Temple and Weinstein lower bounds: limits and scaling for two-electron ions

Statement

For a self-adjoint H and a normalized ψ in its domain, put e = ⟨H⟩ and σ² = ‖Hψ‖² − e².

Weinstein: an eigenvalue or continuum point lies in [e − σ, e + σ].

Temple: let E₀ be the lowest eigenvalue, E₁ the bottom of the remaining spectrum, and e < L ≤ E₁. Then

e − W ≤ E₀ ≤ e, with W = σ²/Δ and Δ = L − e.

The bounds cross at σ = Δ. For σ < Δ, Weinstein's point is E₀ and Temple's bound is tighter. For σ > Δ, the data e, σ, L do not imply E₀ ≥ e − σ.

Proof

The variance is the spectral average of (E − e)², so it is at least the squared distance from e to the spectrum. This is Weinstein's result.

The product (E − E₀)(E − L) is non-negative on the spectrum. Averaging gives σ² − (e − E₀)Δ ≥ 0, which is Temple's bound; E₀ ≤ e is the variational principle.

If σ < Δ, Weinstein's interval lies below L, and W < σ. Two levels e − W and L, with weights in the ratio Δ² : σ², have mean e and variance σ². They attain Temple's bound and, for σ > Δ, violate E₀ ≥ e − σ.

Model and dimensional analysis

Take nonrelativistic singlet states, a fixed point nucleus of charge Z and Hartree atomic units. With s = r₁ + r₂ and u = r₁₂,

H = −½(∇₁² + ∇₂²) − Z/r₁ − Z/r₂ + 1/u,

ψ ∝ exp(−Zs + cu), 0 ≤ c < Z.

Kato's nuclear cusp condition holds for every c, the electron–electron condition for c = ½.

Measuring lengths in 1/Z and energies in Z² leaves two parameters: the coupling 1/Z in H and λ = c/Z in ψ. Since 1/u > 0, the min–max principle puts E₁ at or above the 1s2s level without repulsion, so take L = −5Z²/8. Then e/Z², σ/Z² and W/Z² are functions of 1/Z and λ.

Moments

With x = u/s and y = |r₁ − r₂|/u, both in [0, 1], differentiation gives

Hψ/ψ = −Z² − c² + Zcg + (1 − 2c)/u,

g = 2x(1 − y²)/(1 − x²y²).

Averages carry the weight s⁵x²(1 − x²y²) exp[−2Zs(1 − λx)] ds dx dy. With D = 8 − 5λ + λ², integration yields

⟨g⟩ = 2(5 − λ)/D,
⟨1/u⟩ = Z(1 − λ)(5 − 4λ + λ²)/D,
⟨1/u²⟩ = 2Z²(1 − λ)²(8 − 9λ + 3λ²)/(3D),
⟨g/u⟩ = 4Z(1 − λ)(4 − λ)/(3D),
⟨g²⟩ = [120(1 − λ)⁵/D] ∫₀¹ P(x)(1 − λx)⁻⁶ dx,

where P(x) = 5x²/3 − 1 + (1 − x²)² artanh(x)/x. The mean and variance of Hψ/ψ are therefore

e = −Z² + c² − c + Z(5 − λ)/D,

σ² = Z²c² Var(g) + 2Zc(1 − 2c) Cov(g, 1/u) + (1 − 2c)² Var(1/u).

Small charge and crossovers

At c = 0,

e = −Z² + 5Z/8, σ² = 53Z²/192, Δ = Z(3Z − 5)/8,

W = (53/72)[1 + 5/(3Z − 5)].

Temple's bound requires Z > 5/3, and W has a simple pole at that threshold. The crossover σ = Δ lies at Z = [5 + √(53/3)]/3 = 3.07. For c = ½, numerical solution lowers the threshold to 1.49 and the crossover to 2.20.

Large charge

At fixed c, λ tends to zero. Expanding the moments to first order gives

⟨g⟩ ≈ 5/4 + 17λ/32, ⟨g²⟩ ≈ q + q′λ,

with q = 15π²/8 − 50/3 and q′ = 48 ln 2 − 24 − 35q/8. Hence

e = −Z² + 5Z/8 + c² − 47c/64 + O(1/Z),

σ²/Z² = 53/192 − 4c/3 + qc² + O(1/Z).

Because Δ = 3Z²/8 − 5Z/8 + O(1), Weinstein's half-width σ grows as Z, while W tends to 8/3 times this quadratic in c. Small c reduces that limit by the fraction 256c/53 to first order. The minimum lies at c* = 2/(3q) = 0.363, below the cusp value, and the gain is lost beyond 2c* = 0.725.

At c = ½ the 1/u term vanishes and σ² = Z² Var(g)/4. Here Var(g) ≈ v + v′λ, with v = q − 25/16 = 0.276 and v′ = q′ − 85/64 = −0.102. Since λ = 1/(2Z),

W = (2v/3)[1 + k/Z + O(Z⁻²)],

where k = 5/3 + v′/(2v) = 1.48. The limit is 0.184 hartree, against 0.736 hartree for c = 0.

Temple's width W levels off at these two limits, while Weinstein's half-width σ keeps growing in proportion to Z. The figure shows both against Z on logarithmic axes, for c = 0 and c = ½ with L = −5Z²/8. The two curves for each c cross where σ = Δ, at Z = 3.07 for c = 0 and Z = 2.20 for c = ½, and beyond the crossing Temple's bound is the tighter one.

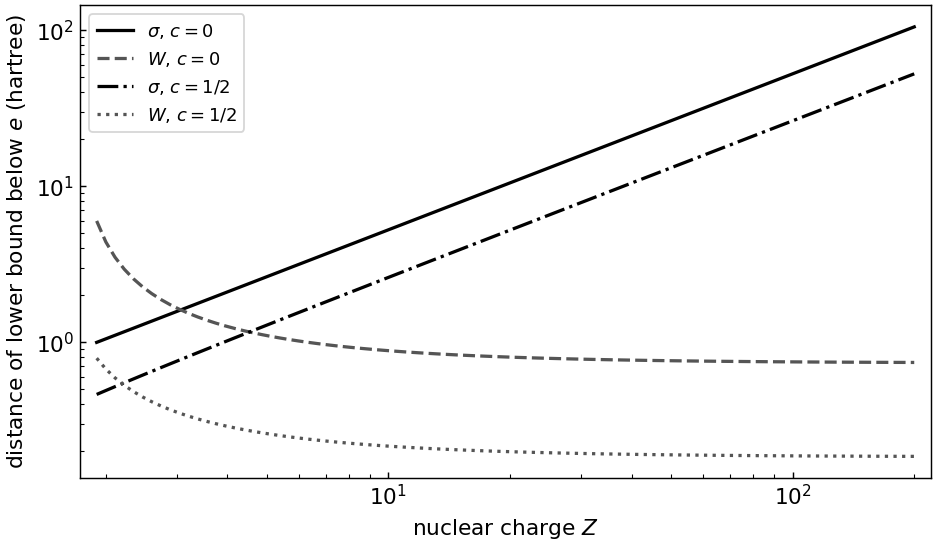

Large correlation parameter

Let ε = 1 − λ → 0 at bounded Z; for c = ½ this means Z → ½. Then ⟨g⟩ = 2 − ε + O(ε²), and the last two terms of σ² are O(ε²).

For ξ = 1 − x → 0, the y integral of x²(1 − x²y²)(2 − g)² behaves as 8ξ² ln(1/ξ). Integrating against the limiting weight 15ε⁵/[2(ε + ξ)⁶] gives ⟨(2 − g)²⟩ = 2ε² ln(1/ε) + O(ε²). Thus

e = −Z(2Z − ½)ε + O(ε²),

σ² = 2Z⁴ε² ln(1/ε) + O(ε²).

Weinstein's interval shrinks to zero energy, inside the continuum that begins at −Z²/2 (Hunziker–van Winter–Zhislin theorem). A small variance by itself therefore does not locate E₀.

Numbers for C⁴⁺

For Z = 6, L = -22.5 hartree. The entries are in hartree.

c     e          σ        Δ        e − σ      e − W
0     -32.250    3.152    9.750    -35.402    -33.269
½     -32.363    1.549    9.863    -33.913    -32.607
c*    -32.383    1.077    9.883    -33.460    -32.500

Every row has σ < Δ, so both lower bounds apply. The function satisfying both cusp conditions has σ/Δ = 0.157 and gives

-32.607 ≤ E₀ ≤ -32.363 hartree.

Its width is W = 0.243 hartree, compared with 0.230 from the two-term expansion. Imposing the electron–electron cusp narrows the c = 0 bracket by a factor of 4.19. Giving up that cusp for c* narrows it further, to 0.117 hartree.